# Baur–Glaessner diagram and the water-gas link: Fe3O4 to Fe

## Result and conventions

Each reaction moves one mole of O. The temperature is $T$, the standard pressure $p^\circ$ is 100 kPa, and $g=\Delta h-T\Delta s$ denotes a standard reaction Gibbs energy.

| Symbol | Reaction |
|---|---|
| $g_C$ | CO + ½O2 → CO2 |
| $g_H$ | H2 + ½O2 → H2O |
| $g_a$ | ¾Fe + ½O2 → ¼Fe3O4 |
| $g_b$ | Fe + ½O2 → FeO |
| $g_c$ | 3FeO + ½O2 → Fe3O4 |
| $g_B$ | C + CO2 → 2CO (Boudouard) |

Index $j=a,b,c$ labels the solid pair. The utilisation is the oxidised fraction of a carrier in equilibrium with the pair:

$$\eta_C=\frac{p_{CO_2}}{p_{CO}+p_{CO_2}},\qquad \eta_H=\frac{p_{H_2O}}{p_{H_2}+p_{H_2O}} .$$

The Baur–Glaessner diagram plots these fractions against $T$. Claims to derive:

1. For every pair, $(p_{CO_2}/p_{CO})/(p_{H_2O}/p_{H_2})=K_W(T)$, the constant of CO + H2O → CO2 + H2.
2. The CO and H2 curves of a pair cross where $K_W=1$. The better reductant, meaning the one with the larger $\eta$, is CO where $K_W>1$ and H2 where $K_W<1$.
3. The three solid-pair lines meet at one temperature $T_e$. Below it Fe3O4 goes directly to Fe.
4. Crossings with the Boudouard curve give minimum carbothermic temperatures, which depend on the pressure of the carbon-bearing gas.

**Model.** The numbers belong to a model Fe–O–C–H system with temperature-independent $\Delta h$ and $\Delta s$. All entries of this table are assumed parameters, except where marked as derived.

| Quantity | $\Delta h$ in kJ/mol | $\Delta s$ in J/(mol K) |
|---|---|---|
| $g_C$ | −282 | −87 |
| $g_H$ | −247 | −55 |
| $g_a$ | −274 | −76 |
| $g_b$ | −264 | −64.1 (derived) |
| $g_B$ | 171 | 175 |

The meeting temperature $T_e$ = 843 K is also assumed. It fixes $\Delta s_b=\Delta s_a+(\Delta h_b-\Delta h_a)/T_e$, so that $g_a=g_b$ at $T_e$.

## Derivation A: reaction equilibria

**A1. One pair, one gas.** Let ox$_j$ and red$_j$ be the oxidised and reduced sides of pair $j$. Subtracting the solid reaction from the CO reaction gives

$$\text{ox}_j+\text{CO}\to\text{red}_j+\text{CO}_2,\qquad \Delta_rG=g_C-g_j+RT\ln\frac{p_{CO_2}}{p_{CO}} .$$

The solids are pure and contribute no logarithm. Setting $\Delta_rG=0$ gives

$$\frac{p_{CO_2}}{p_{CO}}=K_{C,j}=e^{-(g_C-g_j)/RT} .$$

A smaller ratio makes $\Delta_rG<0$, so the gas reduces. A larger ratio oxidises. With H2 the same steps give

$$\frac{p_{H_2O}}{p_{H_2}}=K_{H,j}=e^{-(g_H-g_j)/RT} .$$

**A2. The link.** Subtract the H2 reduction from the CO reduction. Both solids cancel:

$$\text{CO}+\text{H}_2\text{O}\to\text{CO}_2+\text{H}_2,\qquad g_W=g_C-g_H .$$

Hence

$$\boxed{\frac{K_{C,j}}{K_{H,j}}=e^{-(g_C-g_H)/RT}=K_W(T)}$$

for every $j$. A gas in equilibrium with the pair through both reductions is therefore also in water-gas equilibrium.

**A3. The crossing.** From $\eta=K/(1+K)$,

$$\eta_C-\eta_H=\frac{K_{C,j}-K_{H,j}}{(1+K_{C,j})(1+K_{H,j})}=\frac{K_{H,j}(K_W-1)}{(1+K_{C,j})(1+K_{H,j})} .$$

The sign is that of $K_W-1$, whatever the pair. With constant $\Delta h_W=\Delta h_C-\Delta h_H$ and $\Delta s_W=\Delta s_C-\Delta s_H$,

$$\ln K_W=-\frac{\Delta h_W}{R}\left(\frac1T-\frac1{T_x}\right),\qquad T_x=\frac{\Delta h_W}{\Delta s_W} .$$

Here $\Delta h_W<0$, so $K_W$ falls with $T$ and passes through 1 at $T_x$ = 1094 K. In the model CO is the better reductant below $T_x$, and H2 above it.

**A4. The three lines.** Three FeO → Fe steps added to one Fe3O4 → 3FeO step give Fe3O4 → 3Fe, with four moles of CO consumed. Therefore

$$K_{C,b}^{3}\,K_{C,c}=K_{C,a}^{4},\qquad g_c=4g_a-3g_b .$$

If two of the constants are equal, the third has the same value, so the lines meet in one point. The model has

$$g_b-g_a=(\Delta h_b-\Delta h_a)\left(1-\frac{T}{T_e}\right),\qquad \Delta h_b>\Delta h_a .$$

Below $T_e$ this is positive, so $K_{C,c}<K_{C,a}<K_{C,b}$. FeO would survive reduction if the gas ratio exceeded $K_{C,b}$, and survive oxidation if it stayed below $K_{C,c}$. No ratio does both. What remains is one line, $K_{C,a}$, with Fe below it and Fe3O4 above it. Above $T_e$ the order reverses, and FeO occupies the field between $K_{C,b}$ and $K_{C,c}$.

For each gas a single line forks at $T_e$ = 843 K into the two limits of the FeO field, and on both branches the CO and H2 curves cross at the same $T_x$ = 1094 K. The curves are the utilisations $\eta_C$ and $\eta_H$ for the stable solid pairs against temperature, with the model's $\Delta h$ and $\Delta s$ held constant and carbon formation suppressed.

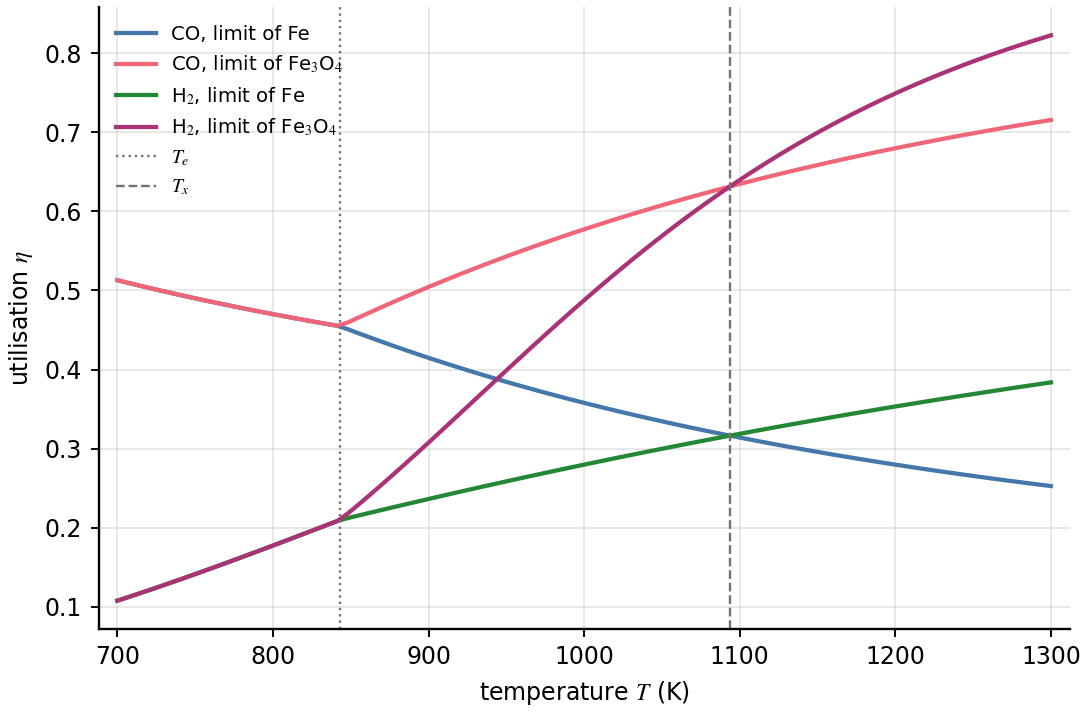

**A5. The Boudouard crossing.** Let $P_C=p_{CO}+p_{CO_2}$. Equilibrium with solid carbon requires

$$\frac{p_{CO}^2}{p_{CO_2}\,p^\circ}=K_B=e^{-g_B/RT} .$$

For a carbon-saturated gas with ratio $\rho=p_{CO_2}/p_{CO}$ this gives $p_{CO}=p^\circ K_B\rho$ and $p_{CO_2}=p^\circ K_B\rho^2$, so

$$\frac{P_C}{p^\circ}=K_B\,\rho(1+\rho) .$$

The crossing with pair $j$ has $\rho=K_{C,j}$:

$$\boxed{\frac{P_C}{p^\circ}=K_BK_{C,j}+K_BK_{C,j}^2}$$

The two terms have reaction enthalpies $\Delta h_B+(\Delta h_C-\Delta h_j)$ and $\Delta h_B+2(\Delta h_C-\Delta h_j)$. Both are positive for all three pairs of the model, so the right side rises with $T$ and a given $P_C$ has at most one crossing, $T_{min}$. Above $T_{min}$ the right side exceeds $P_C/p^\circ$. The carbon-saturated gas then has $\rho<K_{C,j}$ and reduces the oxide.

On the oxide line the carbon activity, relative to solid carbon, is

$$a_C=\frac{P_C/p^\circ}{K_BK_{C,j}(1+K_{C,j})} .$$

It exceeds 1 below $T_{min}$, so there the CO line describes equilibrium with carbon formation suppressed.

## Derivation B: minimum of the total Gibbs energy

No equilibrium constant is used as a starting point here.

**B1. Gibbs energy of the gas.** Take $n_C$ moles of carbon carriers, a fraction $x$ of them CO2, and $n_H$ moles of hydrogen carriers, a fraction $y$ of them H2O. Each oxygen transfer turns one gas molecule into another, so $n=n_C+n_H$ is constant. At fixed total pressure $P$ each species $i$ contributes $n_i[\mu_i^\circ+RT\ln(n_iP/np^\circ)]$. Collecting terms and counting oxygen from ½O2 at $p^\circ$,

$$G_{gas}=\text{const}+n_C[xg_C+RT\,\sigma(x)]+n_H[yg_H+RT\,\sigma(y)],$$

$$\sigma(x)=x\ln x+(1-x)\ln(1-x) .$$

The constant holds $P$ and the mixing of carbon with hydrogen carriers. Neither depends on $x$ or $y$.

**B2. Solids as the oxygen source.** While both solids of pair $j$ remain, removing one mole of O from them changes their Gibbs energy by $-g_j$. The total is

$$G=\text{const}+n_C[x(g_C-g_j)+RT\sigma(x)]+n_H[y(g_H-g_j)+RT\sigma(y)] .$$

Since $\sigma''(x)=1/x+1/(1-x)>0$, $G$ is strictly convex and has one minimum. Setting the derivatives to zero gives

$$\boxed{x=\frac{1}{1+e^{(g_C-g_j)/RT}},\qquad y=\frac{1}{1+e^{(g_H-g_j)/RT}}}$$

These are the utilisation curves $\eta_C$ and $\eta_H$. Each carrier behaves as a site that is either empty or holds one O.

**B3. The link and the crossing.** Taking logarithms of the odds,

$$\ln\frac{x}{1-x}-\ln\frac{y}{1-y}=-\frac{g_C-g_H}{RT} .$$

The solid term has dropped out. Now remove the solids and fix the oxygen in the gas, $n_Cx+n_Hy$. A Lagrange multiplier $\lambda$ takes the place of $g_j$, and the same difference follows. It is therefore the water-gas equilibrium of the gas itself, $\ln K_W$. The solid pair sets the value $\lambda=g_j$.

The formulas for $x$ and $y$ are the same decreasing function of $g_C$ and $g_H$. So $x=y$ exactly where $g_C=g_H$, which is $T_x$ for every pair. Where $g_H<g_C$, H2 takes up the larger fraction.

**B4. Convex hull of the solids.** Per mole of Fe, with $z$ moles of O, the solids are the points

$$(0,\,0),\qquad (1,\,g_b),\qquad \left(\tfrac43,\,\tfrac43g_a\right) .$$

The chord from Fe to Fe3O4 has slope $g_a$ and height $g_a$ at $z=1$. FeO lies above it if $g_b>g_a$, which in the model means $T<T_e$. The hull is then this single chord, and its slope is the oxygen potential $\lambda=g_a$. Above $T_e$ the hull has two chords, with slopes

$$g_b\qquad\text{and}\qquad\frac{\frac43g_a-g_b}{\frac13}=4g_a-3g_b=g_c .$$

At $T_e$ the three points are collinear and all slopes agree, so the three lines meet.

**B5. Carbothermic reduction.** Let carbon and the oxide of pair $j$ form $m$ moles of gas, with fraction $x$ of CO2, under a piston at pressure $P_C$. From $g_B$ and $g_C$, forming CO from C and ½O2 costs $g_B+g_C$. Forming one mole of gas from carbon and oxide then costs

$$u=g_B+(g_C-g_j)\ \text{for CO},\qquad w=g_B+2(g_C-g_j)\ \text{for CO}_2 .$$

The Gibbs energy change is $\Delta G=m f(x)$ with

$$f(x)=(1-x)u+xw+RT\sigma(x)+RT\ln\frac{P_C}{p^\circ} .$$

Minimising over $x$ gives $x/(1-x)=e^{-(w-u)/RT}$ and

$$f_{min}=RT\left[\ln\frac{P_C}{p^\circ}-\ln\left(e^{-u/RT}+e^{-w/RT}\right)\right] .$$

Gas forms if $f_{min}<0$. The limit $f_{min}=0$ is

$$\boxed{\frac{P_C}{p^\circ}=e^{-u/RT}+e^{-w/RT}}$$

Since $e^{-u/RT}=K_BK_{C,j}$ and $e^{-w/RT}=K_BK_{C,j}^2$, this is the crossing condition of A5.

## Model values for Fe3O4 to Fe

The pair is $a$. The last column is the pressure $P_C$ at which carbon just coexists with Fe and Fe3O4.

| $T$ in K | $\eta_C$ | $\eta_H$ | $K_W$ | $P_C$ in kPa |
|---|---|---|---|---|
| 700 | 0.513 | 0.108 | 8.71 | 0.0520 |
| 800 | 0.470 | 0.177 | 4.11 | 1.58 |
| 843 | 0.455 | 0.210 | 3.14 | 5.37 |

**Gas demand at 800 K.** Fe3O4 holds 4/3 mole of O per mole of Fe. One mole of a pure feed removes at most $\eta$ moles of O, so the least feed is $4/(3\eta)$: 2.84 mol of CO or 7.51 mol of H2 per mole of Fe. CO has the larger capacity, as $K_W>1$ requires.

**Carbon.** At 800 K and $P_C$ = 100 kPa the Fe3O4/Fe line has $a_C$ = 63.2. The CO figures at this pressure therefore require carbon formation to be suppressed.

**Carbothermic limits.**

- At $P_C$ = 1 kPa the Fe3O4/Fe line crosses the Boudouard curve at $T_{min}$ = 785 K, below $T_e$. Between this temperature and $T_e$ carbon can reduce Fe3O4 directly to Fe.
- A crossing below $T_e$ requires $P_C$ under 5.37 kPa.
- At $P_C$ = 100 kPa the crossings lie above $T_e$: 937 K for Fe3O4 to FeO and 981 K for FeO to Fe. The second is then the minimum temperature for metal.

## What each route assumes

**Both routes**

- Ideal gases; pure, stoichiometric solids whose Gibbs energies do not depend on pressure.
- Fe, FeO and Fe3O4 are the solids of the Fe–O system. Fe2O3, carbides and dissolved carbon are left out.
- Carbon formation is suppressed on the gas lines and allowed at the Boudouard crossings.
- Constant $\Delta h$ and $\Delta s$ enter the formula for $T_x$, the uniqueness of the crossings and the numbers. The link $K_{C,j}/K_{H,j}=K_W$ does not need them.

**Route A**

- Each reaction considered is at equilibrium, with both of its solids present.
- The ratios follow without fixing the total pressure or the amount of gas, and further ideal gas species would leave them unchanged.
- Reading $\eta$ as a fraction of the feed requires CO and CO2 to be the only carbon carriers, and H2 and H2O the only hydrogen carriers.

**Route B**

- The system reaches the minimum of $G$ at fixed $T$ and total pressure.
- The species list is complete: CO, CO2, H2 and H2O in B1 to B3, CO and CO2 in B5. The separation into $x$ and $y$ terms rests on this list, because it keeps the number of gas molecules constant during oxygen transfer.
- Both solids remain at the minimum.
- In return, convexity proves that the equilibrium composition is unique.